# Long-range metallophilic attraction between crossed linear monomers

### Geometry and premises

**Student:** Take two closed-shell metal complexes, say two H₃N–AuCl molecules, with their metal atoms facing each other, and call their attraction metallophilic. Which power of the distance does it follow? If the molecules are polar, I would start at $R^{-3}$.

**Lecturer:** The leading power depends on the orientation, so we fix that first. Monomer A has its axis along $x$ and its metal atom at the origin. Monomer B has its axis along $y$ and its metal atom at $\mathbf R=(0,0,R)$. The two axes are perpendicular to each other and to $\mathbf R$, which defines the crossed geometry. The interaction energy $U$ is the energy of the dimer minus that of the separated monomers, so a negative $U$ means binding. We use atomic units, $\hbar=m_e=e=4\pi\varepsilon_0=1$, with lengths in bohr ($a_0$) and energies in hartree ($E_h$). There are four premises.

1. The monomers are identical and neutral, their nuclei are clamped, and each is symmetric under all rotations about its axis.
2. Each has a nondegenerate ground state and a real Hamiltonian, so its eigenfunctions can be chosen real.
3. The charges of each monomer stay within a sphere of radius $L$ about its metal atom, and $R>2L$. The wavefunctions of A and B then do not overlap, and exchange between them contributes nothing.
4. The monomers interact through the instantaneous Coulomb potential, and $R$ is large enough for perturbation theory in that interaction.

We will collect every term of $U$ through $R^{-6}$.

**Student:** An ammine ligand has three hydrogen atoms. That is not symmetric under all rotations.

**Lecturer:** Premise 1 makes it a model. We take the N–Au–Cl chain as straight and spread the three protons into a ring around it. The results belong to monomers with that symmetry.

### The interaction operator

**Lecturer:** Let the charges $q_a$ of A, electrons and nuclei alike, lie at $\mathbf r_a$ from its metal atom, and the charges $q_b$ of B at $\mathbf r_b$ from its own. The perturbation is

$$V=\sum_{a,b}\frac{q_aq_b}{|\mathbf R+\mathbf r_b-\mathbf r_a|}.$$

By premise 3, $r_a+r_b<R$, so the Taylor series in the two position vectors converges:

$$V=\sum_{l,k\ge0}V_{lk},\qquad V_{lk}=\sum_{a,b}q_aq_b\,\frac{(-\mathbf r_a\cdot\nabla)^l\,(\mathbf r_b\cdot\nabla)^k}{l!\,k!}\,\frac1R. \tag{1}$$

The gradient acts on $\mathbf R$. Each derivative adds a power of $1/R$, so $V_{lk}$ is proportional to $R^{-(l+k+1)}$. A term with $l=0$ or $k=0$ contains the total charge of a monomer and vanishes. The series therefore starts with $V_{11}$.

Define the dipole operators $\hat{\boldsymbol\mu}^A=\sum_a q_a\mathbf r_a$ and $\hat{\boldsymbol\mu}^B=\sum_b q_b\mathbf r_b$. The second derivatives are $\partial_i\partial_j(1/R)=(3R_iR_j-R^2\delta_{ij})/R^5$, and with $\mathbf R$ along $z$ they give

$$V_{11}=\frac1{R^3}\sum_{i=x,y,z}c_i\,\hat\mu_i^A\hat\mu_i^B,\qquad (c_x,c_y,c_z)=(1,1,-2). \tag{2}$$

**Student:** There is my $R^{-3}$.

**Lecturer:** It is there as an operator. In the ground state the mean dipole of A points along $x$ and that of B along $y$, both of size $\mu$. Every product in (2) pairs equal Cartesian components, so at least one factor of each has zero mean. The first-order dipole–dipole energy vanishes.

### First order: electrostatics

**Student:** Then the dipole–quadrupole term takes over at $R^{-4}$, and at $R^{-5}$ there are dipole–octupole terms beside the quadrupole–quadrupole one. Must we go through them one at a time?

**Lecturer:** One expansion handles them all. The first-order energy $U_{\rm el}$ is the mean of $V$ in the product of the two ground states, which is the Coulomb energy of the two unperturbed charge distributions. Define the axial moments of a monomer by

$$M_l=\Big\langle\sum_a q_a\,r_a^{\,l}\,P_l(\cos\theta_a)\Big\rangle,$$

where $P_l$ is a Legendre polynomial and $\theta_a$ is measured from the monomer's axis. Then $M_0=0$ and $M_1=\mu$. With $s_a$ the coordinate along the axis, our convention for the quadrupole moment is

$$\Theta=M_2=\Big\langle\sum_a q_a\,\tfrac12\big(3s_a^2-r_a^2\big)\Big\rangle. \tag{3}$$

By the addition theorem for spherical harmonics, the potential of an axially symmetric distribution outside its sphere is $\sum_l M_lP_l(\cos\theta)/r^{l+1}$. Hence the mean of $V_{lk}$ depends on A through $M_l$ alone. With the roles exchanged, it depends on B through $M_k$ alone. It is $M_lM_k$ times a geometric factor, and we may find that factor from any convenient axial distribution. Choose point charges on the axes, for which $M_l=\sum_a q_as_a^l$.

**Student:** An electron cloud has thickness. Doesn't a line of charges lose that?

**Lecturer:** The thickness is contained in the values of the moments, for instance through $r_a^2$ in (3). The geometric factor is the same for the cloud and for the line.

Put a charge of A at $(s,0,0)$ and a charge of B at $(0,t,R)$. Their distance is $\sqrt{R^2+s^2+t^2}$, and the binomial series gives

$$\frac1{\sqrt{R^2+s^2+t^2}}=\frac1R-\frac{s^2+t^2}{2R^3}+\frac{3(s^2+t^2)^2}{8R^5}-\frac{5(s^2+t^2)^3}{16R^7}+\dots \tag{4}$$

Multiplying by the charges and summing turns each monomial $s^lt^k$ into $M_lM_k$. No odd power of $s$ or $t$ occurs in (4). Every first-order term that contains a dipole or an octupole therefore vanishes, including the dipole–quadrupole and dipole–octupole terms you asked about.

Monomials that lack $s$ or lack $t$ carry a factor $M_0=0$. This removes the first two terms of (4) entirely. From the third term the cross product $\tfrac38\cdot2s^2t^2$ survives, and from the fourth $-\tfrac5{16}(3s^4t^2+3s^2t^4)$. Thus

$$U_{\rm el}=\frac{3\Theta^2}{4R^5}-\frac{15\,\Theta M_4}{8R^7}+\dots \tag{5}$$

The leading term is repulsive for either sign of $\Theta$, and there is no electrostatic term in $R^{-6}$.

**Student:** I object to $\Theta$. The quadrupole moment of a polar molecule depends on the origin. Move the origin a distance $d$ along the axis, and $\sum_a q_a(s_a-d)^2$ gives $\Theta-2d\mu$. How can an energy depend on that choice?

**Lecturer:** We have no such choice left. The distance used in (4) requires $s$ and $t$ to be measured from the points where the common perpendicular meets the two axes, and we put the metal atoms at those points. So $\Theta$ in (5) is the moment about the metal atom. If you slide the monomers along their axes until the common perpendicular meets them elsewhere, the moment in (5) changes, and so does the dimer.

### Second order: induction

**Student:** The mean of $V_{11}$ is zero. Why should the dipoles come back at all?

**Lecturer:** Because $V_{11}$ has matrix elements to excited states. Label the states of A by $m$ and those of B by $n$, with excitation energies $\omega_m$ and $\omega_n$ and with $0$ for the ground state. Premise 2 allows nondegenerate perturbation theory. In second order, two factors of $V_{11}$ give $R^{-6}$, and any other pair of terms from (1) gives $R^{-7}$ or a higher inverse power. Therefore

$$U^{(2)}=-\sum_{(m,n)\ne(0,0)}\frac{|\langle mn|V_{11}|00\rangle|^2}{\omega_m+\omega_n}+O(R^{-7}). \tag{6}$$

We call the terms with one monomer excited induction, and those with both excited dispersion. Both can be written with the polarizability of a monomer at imaginary frequency,

$$\alpha_{ij}(i\omega)=2\sum_{m\ne0}\frac{\omega_m\,\langle0|\hat\mu_i|m\rangle\langle m|\hat\mu_j|0\rangle}{\omega_m^2+\omega^2}. \tag{7}$$

The matrix elements are real, so this tensor is symmetric. It is also unchanged by rotations about the monomer's axis. It is therefore diagonal, with one value $\alpha_\parallel$ along the axis and one value $\alpha_\perp$ across it. Both are sums of squares with positive weights. In the common frame $(x,y,z)$,

$$\alpha^A={\rm diag}(\alpha_\parallel,\alpha_\perp,\alpha_\perp),\qquad \alpha^B={\rm diag}(\alpha_\perp,\alpha_\parallel,\alpha_\perp). \tag{8}$$

Now take the terms of (6) in which A stays in its ground state. The mean dipole of A lies along $x$, so (2) gives $\langle0n|V_{11}|00\rangle=\mu\langle n|\hat\mu_x^B|0\rangle/R^3$. By (7) at zero frequency, these terms add up to

$$-\frac{\mu^2}{R^6}\sum_{n\ne0}\frac{\langle n|\hat\mu_x^B|0\rangle^2}{\omega_n}=-\frac{\mu^2\,\alpha^B_{xx}(0)}{2R^6}=-\frac{\alpha_\perp(0)\,\mu^2}{2R^6}.$$

**Student:** So the perpendicular component appears because the field of A at B lies along $x$, across the axis of B. But you have a factor of one half.

**Lecturer:** That is one monomer's share. The dipole of B makes a field along $y$ at A, across the axis of A, and the terms with B in its ground state give the same amount through $\alpha^A_{yy}(0)=\alpha_\perp(0)$. Together,

$$U_{\rm ind}=-\frac{\alpha_\perp(0)\,\mu^2}{R^6}. \tag{9}$$

### Second order: dispersion

**Student:** With both monomers excited, the denominator $\omega_m+\omega_n$ ties the two sums together. I don't see how you can get monomer properties out of that.

**Lecturer:** We separate it with an integral. For positive and unequal $u$ and $v$, partial fractions give

$$\frac{uv}{(u^2+\omega^2)(v^2+\omega^2)}=\frac{uv}{v^2-u^2}\left[\frac1{u^2+\omega^2}-\frac1{v^2+\omega^2}\right].$$

The bracket integrates over $0\le\omega<\infty$ to $\frac\pi2(1/u-1/v)=\frac\pi2(v-u)/(uv)$. Hence

$$\frac1{u+v}=\frac2\pi\int_0^\infty\frac{u}{u^2+\omega^2}\,\frac{v}{v^2+\omega^2}\,d\omega, \tag{10}$$

and by continuity this holds for $u=v$ too. The integrand is a product of one factor for each monomer.

From (2), the squared matrix element in (6) is

$$\frac1{R^6}\sum_{i,j}c_ic_j\,\langle0|\hat\mu_i^A|m\rangle\langle m|\hat\mu_j^A|0\rangle\,\langle0|\hat\mu_i^B|n\rangle\langle n|\hat\mu_j^B|0\rangle.$$

Insert (10) with $u=\omega_m$ and $v=\omega_n$. By (7), the sum over $m$ becomes $\tfrac12\alpha^A_{ij}(i\omega)$ and the sum over $n$ becomes $\tfrac12\alpha^B_{ij}(i\omega)$. The prefactor is $\frac2\pi\cdot\frac14=\frac1{2\pi}$, so

$$U_{\rm disp}=-\frac{C_6}{R^6},\qquad C_6=\frac1{2\pi}\int_0^\infty\sum_{i,j}c_ic_j\,\alpha^A_{ij}(i\omega)\,\alpha^B_{ij}(i\omega)\,d\omega. \tag{11}$$

This is the anisotropic Casimir–Polder integral. With the diagonal tensors (8), the $xx$ term is $\alpha_\parallel\alpha_\perp$, the $yy$ term is $\alpha_\perp\alpha_\parallel$, and the $zz$ term is $4\alpha_\perp^2$. For the crossed geometry,

$$C_6=\frac1\pi\int_0^\infty\alpha_\perp(i\omega)\,\big[\alpha_\parallel(i\omega)+2\alpha_\perp(i\omega)\big]\,d\omega. \tag{12}$$

The integrand is positive, so dispersion attracts.

**Student:** Why not use the mean polarizability $\bar\alpha=(\alpha_\parallel+2\alpha_\perp)/3$ and the isotropic coefficient $\bar C_6=\frac3\pi\int_0^\infty\bar\alpha^2\,d\omega$?

**Lecturer:** Equation (12) reads $C_6=\frac3\pi\int_0^\infty\alpha_\perp\bar\alpha\,d\omega$, which reduces to your coefficient when the two components are equal. In general $\alpha_\perp-\bar\alpha=-(\alpha_\parallel-\alpha_\perp)/3$, so

$$C_6-\bar C_6=-\frac1\pi\int_0^\infty\bar\alpha\,(\alpha_\parallel-\alpha_\perp)\,d\omega. \tag{13}$$

If $\alpha_\parallel>\alpha_\perp$ at all imaginary frequencies, your coefficient overstates the attraction. In the crossed geometry the two axial polarizabilities never multiply each other, and the weight 4 goes to the transverse ones.

### The long-range form

**Student:** You stopped at second order. Could the third order reach $R^{-6}$?

**Lecturer:** Every third-order term contains three factors of $V$, each falling at least as $R^{-3}$, over energy denominators that do not depend on $R$. It falls at least as $R^{-9}$, and higher orders fall faster. Adding (5), (9) and (11), we have under premises 1 to 4

$$\boxed{U=\frac{3\Theta^2}{4R^5}-\frac{\alpha_\perp(0)\,\mu^2}{R^6}-\frac{C_6}{R^6}+O(R^{-7})} \tag{14}$$

with $C_6$ from (12) and $\Theta$ taken about the metal atom.

**Student:** Then the slowest term is repulsive. Your attraction loses at long range.

**Lecturer:** It does whenever $\Theta\ne0$. Write $C_5=3\Theta^2/4$ and $K=\alpha_\perp(0)\mu^2+C_6$. The displayed terms of (14) are then $(C_5R-K)/R^6$, which changes sign at

$$R_0=\frac{K}{C_5}. \tag{15}$$

This truncated energy is negative for $R<R_0$ and positive beyond. Its derivative, $C_5(6R_0-5R)/R^7$, vanishes at $R=6R_0/5$, where the energy has a maximum. The force is attractive inside that distance and repulsive outside it.

### The correlation part

**Student:** I can get rid of the repulsion. Define the correlation part as $U_{\rm corr}=U-U_{\rm HF}$, where $U_{\rm HF}$ is the Hartree–Fock interaction energy. Electrostatics and induction should cancel and leave $-C_6/R^6$.

**Lecturer:** To see what cancels we need $U_{\rm HF}$. Add the premise that each monomer has a stable, axially symmetric Hartree–Fock solution, and that the dimer's solution goes over into these as $R$ grows. Without overlap, the exchange integrals between orbitals of A and B vanish. The energy of the dimer's determinant is then the sum of the two monomer Hartree–Fock energies and the Coulomb energy of the two mean charge distributions.

With the orbitals frozen, that Coulomb energy is (5) evaluated with the Hartree–Fock moments, in particular $\Theta_{\rm HF}$. Now let the orbitals relax. Each monomer feels a transverse field of size $F=\mu_{\rm HF}/R^3$. Define $\alpha_\perp^{\rm HF}$ so that the least Hartree–Fock energy needed to create a small transverse dipole $p$ is $p^2/(2\alpha_\perp^{\rm HF})$. The energy change $p^2/(2\alpha_\perp^{\rm HF})-pF$ is smallest at $p=\alpha_\perp^{\rm HF}F$, where it equals $-\tfrac12\alpha_\perp^{\rm HF}F^2$. Field gradients and the fields of higher moments fall at least as $R^{-4}$, so they enter the relaxation energy at $R^{-7}$ or beyond. The coupling of the two induced dipoles falls at least as $R^{-9}$. For the two monomers together,

$$U_{\rm HF}=\frac{3\Theta_{\rm HF}^2}{4R^5}-\frac{\alpha_\perp^{\rm HF}\mu_{\rm HF}^2}{R^6}+O(R^{-7}). \tag{16}$$

**Student:** There is no dispersion term in it, as I expected.

**Lecturer:** Yes, all of the dispersion belongs to the correlation part. But (16) contains the Hartree–Fock moments and polarizability, whereas (14) contains those of the correlated monomer. Subtraction gives

$$U_{\rm corr}=\frac{\Delta C_5}{R^5}-\frac{D_6}{R^6}+O(R^{-7}), \tag{17}$$

$$\Delta C_5=\tfrac34\big(\Theta^2-\Theta_{\rm HF}^2\big),\qquad D_6=C_6+\alpha_\perp(0)\mu^2-\alpha_\perp^{\rm HF}\mu_{\rm HF}^2.$$

Dispersion, which comes from correlation between the monomers, decays as $R^{-6}$. Correlation within a monomer can change its quadrupole moment, and then it leaves an $R^{-5}$ term. The correlation part starts at $R^{-6}$ if $\Theta^2=\Theta_{\rm HF}^2$. Its coefficient is then $-C_6$ if the two induction coefficients agree as well.

**Student:** How would the extra term show if I plotted $\ln|U_{\rm corr}|$ against $\ln R$?

**Lecturer:** Take the case $\Delta C_5<0$ and $D_6>0$, and define $R_\times=D_6/|\Delta C_5|$, the distance at which the two terms of (17) are equal. Their sum is $-D_6(1+R/R_\times)/R^6$, and its local exponent is

$$\nu=-\frac{d\ln|U_{\rm corr}|}{d\ln R}=6-\frac{R}{R+R_\times}. \tag{18}$$

Your plot of these two terms has a slope near $-6$ for $R\ll R_\times$, and the slope tends to $-5$ for $R\gg R_\times$.

### Numerical illustration: a model of (H₃N–AuCl)₂

**Student:** To evaluate (12) you need whole functions of frequency. What do you put in?

**Lecturer:** We give the model monomer one dipole-allowed excitation for each direction, with energy $\omega_\parallel$ along the axis and $\omega_\perp$ across it. Equation (7) then becomes

$$\alpha_\sigma(i\omega)=\frac{\alpha_\sigma(0)\,\omega_\sigma^2}{\omega_\sigma^2+\omega^2},\qquad \sigma=\parallel,\perp.$$

By (10), the integral of a product of two such functions is

$$\int_0^\infty\alpha_\sigma\alpha_\tau\,d\omega=\frac\pi2\,\alpha_\sigma(0)\,\alpha_\tau(0)\,\frac{\omega_\sigma\omega_\tau}{\omega_\sigma+\omega_\tau},$$

and (12) gives

$$C_6=\frac12\,\alpha_\parallel(0)\,\alpha_\perp(0)\,\frac{\omega_\parallel\omega_\perp}{\omega_\parallel+\omega_\perp}+\frac12\,\alpha_\perp(0)^2\,\omega_\perp. \tag{19}$$

All the following parameters are assumed, so the results describe the model and are not data on the real compound. The assumed radius $L$ is 3 Å, and the other assumed values, in atomic units, are these:

| Assumed parameter | Correlated monomer | Hartree–Fock monomer |
|---|---|---|
| Dipole moment | 3 | 3.2 |
| Quadrupole moment about Au | 8 | 9 |
| Static $\alpha_\perp$ | 40 | 36 |
| Static $\alpha_\parallel$ | 80 | not needed |
| $\omega_\perp$ | 0.5 | not needed |
| $\omega_\parallel$ | 0.4 | not needed |

In atomic units, the quadrupole coefficient $C_5$ is 48, the induction coefficient $\alpha_\perp(0)\mu^2$ is 360, and $C_6$ from (19) is 756. Dispersion supplies 68 percent of the $R^{-6}$ attraction. Your isotropic coefficient $\bar C_6$ would be larger than $C_6$, at 954. For the correlation part, $\Delta C_5$ is −12.75 and $D_6$ is 747, so (18) applies.

Here are the terms of (14) and (17) through $R^{-6}$ at three Au–Au distances, each greater than $2L$. Energies are in J per mole of dimers.

| $R$ (Å) | $U_{\rm el}$ | $U_{\rm ind}$ | $U_{\rm disp}$ | $U$ | $U_{\rm corr}$ | $\nu$ |
|---|---|---|---|---|---|---|
| 8 | 160 | −79.2 | −166 | −85.7 | −207 | 5.79 |
| 16 | 4.99 | −1.24 | −2.60 | 1.15 | −3.89 | 5.66 |
| 32 | 0.156 | −0.0193 | −0.0406 | 0.0960 | −0.0815 | 5.49 |

**Student:** The total changes sign between the first two rows, while the correlation part is negative in all three.

**Lecturer:** Equation (15) places the sign change at 12.3 Å, and the maximum follows at 14.8 Å. Each doubling of the distance divides the induction and dispersion energies by 64 and the quadrupole repulsion by 32. The two terms of the correlation part become equal at 31.0 Å. In the first row the $R^{-6}$ term is the larger part of the model's correlation attraction, and in the last row the larger part comes from the change that correlation makes in the quadrupole moment.

Compare the total energy and its correlation part with dispersion alone in the plot, where the terms through $R^{-6}$, with the same assumed parameters, are multiplied by $R^6$ so that dispersion becomes the horizontal line at $-C_6$. The total rises with slope $C_5$ and crosses zero at $R_0$, which is 12.3 Å. The correlation part falls with slope $\Delta C_5$, and at $R_\times$, which is 31.0 Å, it has reached $-2D_6$, about twice the dispersion value in this model.

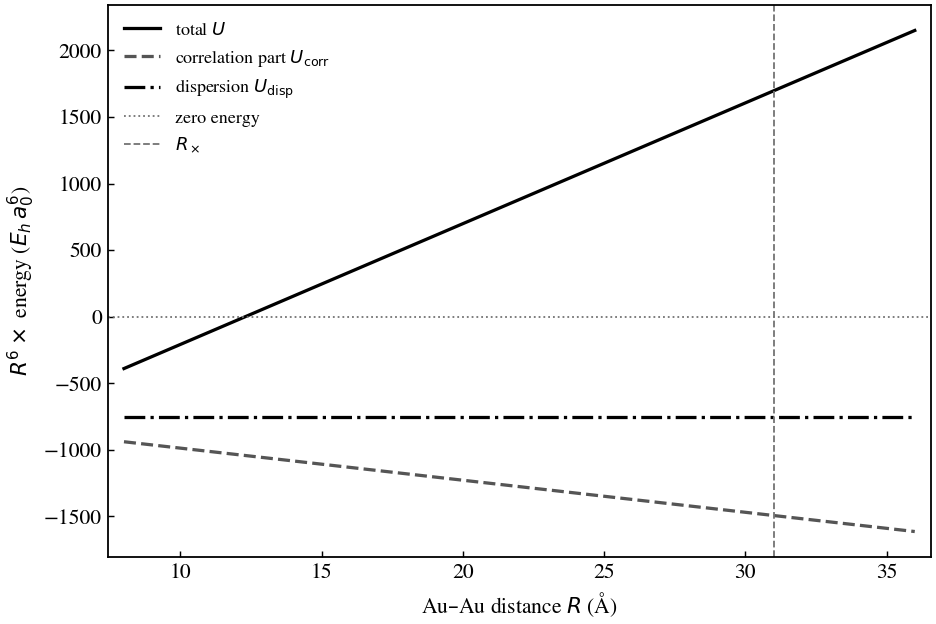

